# Hyperfine anomaly and the differential anomaly

For a point nucleus, the magnetic hyperfine constant $A$ of an atomic level is the nuclear $g$ factor times an electronic quantity, so two isotopes 1 and 2 of one element have $A_1/A_2=g_1/g_2$. For nuclei of finite size we define the **hyperfine anomaly** $\Delta$ by

$$\frac{A_1}{A_2}=\frac{g_1}{g_2}\,(1+\Delta). \tag{1}$$

We derive $\Delta$ first for one $s$ electron and then for a many-electron level. Comparing two levels then gives the **differential anomaly**, from which the $g$ factors cancel.

## Conventions and premises

We use SI units. The electron has charge $-e$ and mass $m$, the fine-structure constant is $\alpha$, and $a_0=\hbar/(mc\alpha)$. Angular momenta are in units of $\hbar$, and $\mathbf n=\mathbf r/r$. The nuclear moment is $\boldsymbol\mu=g_I\mu_N\mathbf I$ with $\mu_N=e\hbar/(2m_p)$, and $g_1$, $g_2$ are the values of $g_I$ for the two isotopes.

By the Wigner–Eckart theorem, the magnetic dipole interaction within a level of electronic angular momentum $J$ has the form $A\,\mathbf I\cdot\mathbf J$. We obtain the energy $A$ from the expectation value $W=AIJ$ in the stretched state, $m_I=I$ and $m_J=J$.

- **P1.** The nucleus is fixed at the origin. It has spin $I\ge 1/2$, $g_I\neq0$ and a spherical distribution of its charge $Ze$.
- **P2.** The orbitals obey the Dirac equation in a central potential $V=V_N+V_{\rm scr}$, the sum of the nuclear potential and a screening potential that is finite at the origin. A level is a combination of determinants of these orbitals. The screening and the expansion coefficients are the same for both isotopes and for a point nucleus.
- **P3.** The magnetic interaction is magnetostatic and is taken in first order, within one electronic level and one nuclear level.
- **P4.** The nuclear moment comes from nonrelativistic point nucleons with spin $\mathbf S$, orbital angular momentum $\mathbf L$ and $g$ factors $g_S$ and $g_L$.
- **P5** (from section 4 on). The charge fills a sphere of radius $R$ uniformly, and the nucleons lie inside it. With $\eta=ZR/a_0$, we require $\eta\ll1$ and $(Z\alpha)^2\ln(1/\eta)\ll1$, and we keep the leading order in both. Orbital binding energies and $V_{\rm scr}$ are at most of order $(Z\alpha)^2mc^2$.

## 1. The magnetic field of an s electron

The magnetostatic energy of two current distributions is symmetric between them. We may therefore compute $W$ as the energy of the nucleons in the field of the electron.

An $s_{1/2}$ orbital with spin-up Pauli spinor $\chi$ and energy $mc^2+\mathcal E$ is

$$\psi=\frac{1}{\sqrt{4\pi}}\begin{pmatrix}u(r)\,\chi\\ -i\,v(r)\,(\boldsymbol\sigma\cdot\mathbf n)\,\chi\end{pmatrix},\qquad \int_0^\infty(u^2+v^2)\,r^2dr=1 .$$

The real radial functions satisfy

$$\hbar c\,u'=(2mc^2+\mathcal E-V)\,v,\qquad \hbar c\,(r^2v)'=(V-\mathcal E)\,r^2u. \tag{2}$$

The current density is $\mathbf j=-ec\,\psi^\dagger\boldsymbol\alpha\psi$, where the Dirac matrices $\boldsymbol\alpha$ couple the upper and lower components through $\boldsymbol\sigma$. The two cross terms combine into the commutator $[\boldsymbol\sigma,\boldsymbol\sigma\cdot\mathbf n]=2i\,\mathbf n\times\boldsymbol\sigma$. With $\chi^\dagger\boldsymbol\sigma\chi=\hat{\mathbf z}$ this gives

$$\mathbf j=\frac{ec}{2\pi}\,uv\;\hat{\mathbf z}\times\mathbf n .$$

Divide this current into thin spherical shells. The shell of radius $r'$ carries the surface current $K\,\hat{\mathbf z}\times\mathbf n$ with $K=ec\,uv\,dr'/(2\pi)$, which is the surface current of a sphere with uniform magnetisation $K\hat{\mathbf z}$. Inside, the field is therefore uniform and equal to $\tfrac23\mu_0K\hat{\mathbf z}$, with vector potential $\tfrac13\mu_0K\,\hat{\mathbf z}\times\mathbf r$. Outside, the vector potential is the same expression multiplied by $(r'/r)^3$.

The origin lies inside every shell, so the field there is $B_0\hat{\mathbf z}$ with

$$B_0=\frac{\mu_0ec}{3\pi}\int_0^\infty uv\,dr. \tag{3}$$

To describe the field elsewhere, define the normalised weight $w=uv/\int_0^\infty uv\,dr$ and two partial integrals,

$$F(r)=\int_0^r w(r')\,dr',\qquad G(r)=\int_0^r\Big(\frac{r'}{r}\Big)^3w(r')\,dr'. \tag{4}$$

Shells outside the radius $r$ contribute the fraction $1-F$ to the vector potential, and shells inside contribute $G$:

$$\boldsymbol{\mathcal A}=\tfrac12B_0\,(1-F+G)\;\hat{\mathbf z}\times\mathbf r. \tag{5}$$

For any radial function $U$, the curl of $\tfrac12U\,\hat{\mathbf z}\times\mathbf r$ is $U\hat{\mathbf z}+\tfrac12rU'(\hat{\mathbf z}-n_z\mathbf n)$. From (4), $F'=w$ and $G'=w-3G/r$, so $U=1-F+G$ has $rU'=-3G$. Hence

$$\mathbf B=B_0\Big[(1-F)\,\hat{\mathbf z}+\tfrac12G\,(3n_z\mathbf n-\hat{\mathbf z})\Big]. \tag{6}$$

## 2. The two finite-size corrections

By P4, the spin of a nucleon has the energy $-g_S\mu_N\mathbf S\cdot\mathbf B$. Its orbital motion has the energy $-g_L(e/m_p)\,\boldsymbol{\mathcal A}\cdot\mathbf p$, and $(\hat{\mathbf z}\times\mathbf r)\cdot\mathbf p=\hbar L_z$. Inserting (5) and (6) and summing over the nucleons gives

$$W=-\mu_NB_0\sum\Big\langle g_S\big[(1-F)S_z+\tfrac12G\,(3n_z\,\mathbf n\cdot\mathbf S-S_z)\big]+g_L(1-F+G)L_z\Big\rangle .$$

The terms free of $F$ and $G$ add up to the nuclear moment, $\sum\langle g_SS_z+g_LL_z\rangle=g_II$. We factor it out and use $W=AI/2$ to obtain

$$A=-2g_I\mu_NB_0\,(1-\epsilon),$$

$$\epsilon=\frac{1}{g_II}\sum\Big\langle g_S\big[FS_z+\tfrac12G\,(S_z-3n_z\,\mathbf n\cdot\mathbf S)\big]+g_L(F-G)L_z\Big\rangle. \tag{7}$$

This $\epsilon$ is the **Bohr–Weisskopf correction**. It describes the spread of the magnetisation, and it vanishes for a point dipole because $F(0)=G(0)=0$.

The spread of the charge changes $u$ and $v$, and through (3) it changes $B_0$. We define the **Breit–Rosenthal correction** $\delta$ by $B_0=B_0^{\rm pt}(1-\delta)$, where "pt" marks the value for a point nucleus. For a point charge, the Dirac–Coulomb solution has $uv\propto r^{2\gamma-2}$ near the origin, with $\gamma=\sqrt{1-(Z\alpha)^2}$. Thus $B_0^{\rm pt}$ is finite for $Z\alpha<\sqrt3/2$, which we assume. Together,

$$A=A^{\rm pt}(1-\delta)(1-\epsilon),\qquad A^{\rm pt}=-2g_I\mu_NB_0^{\rm pt}. \tag{8}$$

In this sign convention a positive $\delta$ or $\epsilon$ reduces $|A|$.

## 3. The anomaly of an s electron

By P1 and P2, $B_0^{\rm pt}$ is the same for both isotopes and cancels from their ratio. Comparing (8) with (1), and writing $\Delta_s$ for the anomaly of an $s$ electron, we find

$$1+\Delta_s=\frac{(1-\delta_1)(1-\epsilon_1)}{(1-\delta_2)(1-\epsilon_2)} .$$

For $|\delta_i|\ll1$ and $|\epsilon_i|\ll1$, expansion to first order gives

$$\boxed{\Delta_s=(\epsilon_2-\epsilon_1)+(\delta_2-\delta_1)} \tag{9}$$

The anomaly measures differences between the two nuclei: a correction common to both drops out. To this order, exchanging the isotope labels reverses its sign.

## 4. The corrections for a uniformly charged sphere

**The full integral.** At atomic distances, $r\sim a_0/Z$, both $\mathcal E$ and $V$ are of order $(Z\alpha)^2mc^2$. The first of equations (2) then gives $v=\hbar u'/(2mc)$, and $u$ becomes the Schrödinger radial function. Let $C$ be the value of that function at the origin. To leading order,

$$\int_0^\infty uv\,dr=\frac{\hbar}{2mc}\int_0^\infty uu'\,dr=-\frac{\hbar C^2}{4mc}. \tag{10}$$

With $|\psi(0)|^2=C^2/(4\pi)$ and $\mu_B=e\hbar/(2m)$, equations (3), (8) and (10) give the Fermi contact formula, $A^{\rm pt}=\tfrac43\mu_0\,g_I\mu_N\mu_B|\psi(0)|^2$.

**The nuclear region.** Here $|V_N|$ need not be small compared with $mc^2$, so we use the second of equations (2), starting from $u=C$. With $x=r/R$, the potential is $V_N=-(Z\alpha\hbar c/R)(3-x^2)/2$ inside the nucleus and $-Z\alpha\hbar c/r$ outside. By P5, $\mathcal E$ and $V_{\rm scr}$ are smaller than this by a factor of order $\eta$ and are dropped. One integration from the origin gives

$$v=-Z\alpha\,C\,\varphi(x),\qquad \varphi(x)=\begin{cases}\dfrac x2-\dfrac{x^3}{10}, & x\le1,\\ \dfrac12-\dfrac1{10x^2}, & x\ge1.\end{cases} \tag{11}$$

For a point charge the same integration gives $\varphi=1/2$.

To check the starting value $u=C$, put (11) back into the first of equations (2). The term $2mc^2$ changes $u$ across the nucleus by a relative amount of order $\eta$. The term $V_N$ adds a relative change of order $(Z\alpha)^2\ln(1/\eta)$ between the origin and $a_0/Z$. Both are dropped under P5.

The extended and point potentials differ inside the nucleus, and the volume integral of their difference is proportional to $R^2$. By perturbation theory, the energy and the normalisation at atomic distances therefore change in second order in $R$, and the same $C$ serves for both potentials.

Dividing $uv=-Z\alpha C^2\varphi$ by (10), and using $Z\alpha\,mcR/\hbar=\eta$, we obtain near the nucleus

$$w\,dr=4\eta\,\varphi(x)\,dx. \tag{12}$$

**Charge correction.** The correction $\delta$ is the weight lost on replacing $\varphi=1/2$ by (11). The difference falls off as $x^{-2}$, so the integral converges within the nuclear region:

$$\delta=4\eta\int_0^\infty\Big(\frac12-\varphi\Big)dx=4\eta\Big(\frac14+\frac1{40}+\frac1{10}\Big)=\frac32\,\eta. \tag{13}$$

**Magnetisation weights.** Inserting (12) into (4) gives, for $x\le1$,

$$F=\eta\Big(x^2-\frac{x^4}{10}\Big),\qquad G=\eta\Big(\frac{2x^2}{5}-\frac{2x^4}{35}\Big). \tag{14}$$

The constant $C$, the binding energy and the screening have all dropped out of (13) and (14). Under P5, every $s$ orbital of the atom thus has the same $\delta$, the same $\epsilon$ and the same anomaly $\Delta_s$.

## 5. A nucleus with one odd nucleon

Suppose that one nucleon, with orbital quantum number $\ell$ and total angular momentum $I$, carries the whole moment. Its wave function is a radial function times a spin-angular function, so each average in (7) factorises.

The projection theorem states that a vector operator $\mathbf T$ has $\langle T_z\rangle=\langle\mathbf I\cdot\mathbf T\rangle/(I+1)$ in the stretched state. For $\mathbf T=\mathbf S$, squaring $\mathbf L=\mathbf I-\mathbf S$ gives

$$\langle S_z\rangle=\frac{I(I+1)+\frac34-\ell(\ell+1)}{2(I+1)},\qquad \langle L_z\rangle=I-\langle S_z\rangle .$$

For $\mathbf T=\mathbf n\,(\mathbf n\cdot\mathbf S)$, the identity $\mathbf L\cdot\mathbf n=0$ gives $\mathbf I\cdot\mathbf T=(\mathbf n\cdot\mathbf S)^2=1/4$. Hence $\langle n_z\,\mathbf n\cdot\mathbf S\rangle=1/[4(I+1)]$.

Define the spin and orbital fractions of the moment, $f_S=g_S\langle S_z\rangle/(g_II)$ and $f_L=g_L\langle L_z\rangle/(g_II)$, whose sum is 1. With bars for averages over the radial density of the nucleon, (7) becomes

$$\epsilon=f_S\,(\bar F+\zeta\bar G)+f_L\,(\bar F-\bar G),\qquad \zeta=\frac12-\frac{3}{8(I+1)\langle S_z\rangle}. \tag{15}$$

Spin and orbital moments enter with different weights. Two isotopes of equal radius, with the odd nucleon in the same orbital (the same $\ell$, $I$ and radial density), therefore have an anomaly if their moments are divided differently between spin and orbit and $(1+\zeta)\bar G\neq0$.

## 6. Many-electron levels

The dipole interaction is a sum of one-electron operators. By P2, $A$ is then a linear combination of one-electron matrix elements, with electronic coefficients that are the same for both isotopes. The operator connects orbitals of equal parity, which leaves three kinds of element.

1. **Two $s$ orbitals**, $(u,v)$ and $(\tilde u,\tilde v)$. The product $uv$ is replaced by $(u\tilde v+\tilde uv)/2$. This replaces $C^2$ by $C\tilde C$ both in (10) and near the nucleus, so (12) is unchanged. Each such element acquires the same factor $1-\delta-\epsilon$ in first order.
2. **Two $p_{1/2}$ orbitals.** The component that is finite at the origin is now the small one, of order $Z\alpha$ relative to the large one at atomic distances. The term linear in $R$ carries an extra factor $(Z\alpha)^2$ and is dropped under P5.
3. **At least one orbital with $j\ge3/2$.** Both components of that orbital vanish at the origin at least as fast as $r$. The nuclear region contributes in order $R^2$ or higher, which is also dropped.

Split the point-nucleus constant into the contact part $A_s^{\rm pt}$, which collects the elements of the first kind, and the remainder $A_r^{\rm pt}$. Both are proportional to $g_I$. For $A^{\rm pt}\neq0$, the **contact fraction**

$$q=\frac{A_s^{\rm pt}}{A^{\rm pt}}$$

is therefore a property of the electronic level, common to both isotopes. For isotope $i$,

$$A_i=A_{s,i}^{\rm pt}\,(1-\delta_i-\epsilon_i)+A_{r,i}^{\rm pt}=A_i^{\rm pt}\,\big[1-q\,(\delta_i+\epsilon_i)\big].$$

Taking the ratio for the two isotopes and expanding for $|q(\delta_i+\epsilon_i)|\ll1$ gives

$$\boxed{\Delta=q\,\Delta_s=\frac{A_s^{\rm pt}}{A^{\rm pt}}\,\Delta_s} \tag{16}$$

One $s$ electron outside closed shells has $q=1$, and one $p_{3/2}$ electron outside closed shells has $q=0$. If the contact part and the remainder have opposite signs, $q$ lies outside the interval from 0 to 1.

## 7. The differential anomaly

Write (1) for two electronic levels $a$ and $b$ of the same pair of isotopes. The factor $g_1/g_2$ belongs to the nuclei and cancels in the quotient. The differential anomaly is

$$\boxed{D_{ab}\equiv\frac{(A_1/A_2)_a}{(A_1/A_2)_b}-1=\frac{\Delta_a-\Delta_b}{1+\Delta_b}\approx\Delta_a-\Delta_b} \tag{17}$$

The last form holds to first order in the anomalies. Four hyperfine constants thus determine $\Delta_a-\Delta_b$ without knowledge of either nuclear $g$ factor.

Combining (17) with (16) gives $D_{ab}=(q_a-q_b)\,\Delta_s$. Two levels with equal contact fractions, such as two $s$ states of one valence electron, have no differential anomaly at this order. If the contact fractions are known and differ, the hyperfine constants yield both the $s$ anomaly and the ratio of the $g$ factors:

$$\Delta_s=\frac{D_{ab}}{q_a-q_b},\qquad \frac{g_1}{g_2}=\frac{(A_1/A_2)_a}{1+q_a\Delta_s}. \tag{18}$$

Equation (17) follows from the definition (1). Equation (9) rests on P1–P4 and small corrections. Equations (13), (14), (16) and (18) need P5 as well, and (15) needs a single odd nucleon.

## 8. Illustration: a model of the 4s level of two potassium isotopes

Take $Z$ = 19 and the mass numbers $M_1$ = 39 and $M_2$ = 41. Level $a$ is one $4s$ electron outside closed shells, so $q_a=1$. The following parameters are assumed, and the results are those of this model.

- The radius is $R=r_0M^{1/3}$, with $r_0$ = 1.2 fm.
- Each moment is carried by one $d_{3/2}$ proton, of orbital quantum number $\ell$ = 2 and total angular momentum $I$ = 1.5, with $g_L$ = 1.
- Its radial probability is $3x^2dx$ for $x\le1$, so that $\overline{x^2}=3/5$ and $\overline{x^4}=3/7$.
- The nuclear $g$ factors are $g_1$ = 0.26 and $g_2$ = 0.145. In each isotope, $g_S$ is an effective value fixed by $g_II=g_S\langle S_z\rangle+g_L\langle L_z\rangle$.

Section 5 gives $\langle S_z\rangle=-3/10$, $\langle L_z\rangle=9/5$ and $\zeta=1$. Equation (15) reduces to

$$\epsilon=\bar F+(1-2f_L)\,\bar G,\qquad f_L=\frac{6g_L}{5g_I}. \tag{19}$$

Averaging (14) gives $\bar F/\eta$ = 0.557 and $\bar G/\eta$ = 0.216. The table lists the two expansion parameters of P5 and the corrections from (13) and (19).

| Quantity | Isotope 1 | Isotope 2 |
|---|---|---|
| $R$ (fm) | 4.07 | 4.14 |
| $\eta$ | 0.00146 | 0.00149 |
| $(Z\alpha)^2\ln(1/\eta)$ | 0.13 | 0.13 |
| $g_S$ | 4.70 | 5.28 |
| $f_S$ | −3.62 | −7.28 |
| $f_L$ | 4.62 | 8.28 |
| $\delta$ (%) | 0.219 | 0.223 |
| $\epsilon$ (%) | −0.178 | −0.415 |

In both model nuclei the spin moment opposes the larger orbital moment. The spread of the magnetisation reduces the spin term by the fraction $\bar F+\bar G$ and the orbital term by the smaller fraction $\bar F-\bar G$. With these fractions the net coupling grows, so $\epsilon$ is negative, and more so for isotope 2.

The factor $g_2$ is varied in the figure, which shows $\epsilon_2$ and the anomaly $\Delta_s$ of (9) with $g_1$ = 0.26, $g_L$ = 1 and both radii held fixed. As $g_2$ falls, the spin and orbital moments cancel more closely and $\epsilon_2$ becomes more negative, while the charge part $\delta_2-\delta_1$ stays at 0.0037 %. The anomaly therefore follows $\epsilon_2-\epsilon_1$ and changes sign close to $g_2=g_1$, where both nuclei divide their moments alike between spin and orbit.

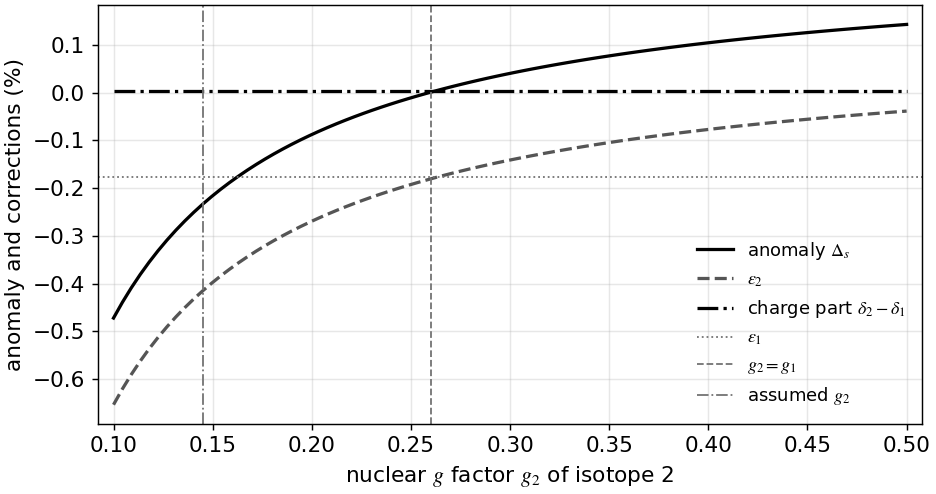

The two parts of (9) are $\epsilon_2-\epsilon_1$ = −0.237 % and $\delta_2-\delta_1$ = 0.0037 %. Their sum is the anomaly of the model's $4s$ level,

**$\Delta_s$ = −0.23 %.**

It lowers the ratio of the hyperfine constants from $g_1/g_2$ = 1.7931 to $(A_1/A_2)_a$ = 1.7889.

For level $b$, assume a contact fraction $q_b$ = 0.2. Equation (16) gives $\Delta_b$ = −0.047 %, and so $(A_1/A_2)_b$ = 1.7923. By (17), the two ratios give $D_{ab}$ = −0.19 %. Dividing by $q_a-q_b$, as in (18), returns $\Delta_s$ = −0.23 % from the hyperfine ratios and contact fractions, without use of the nuclear $g$ factors.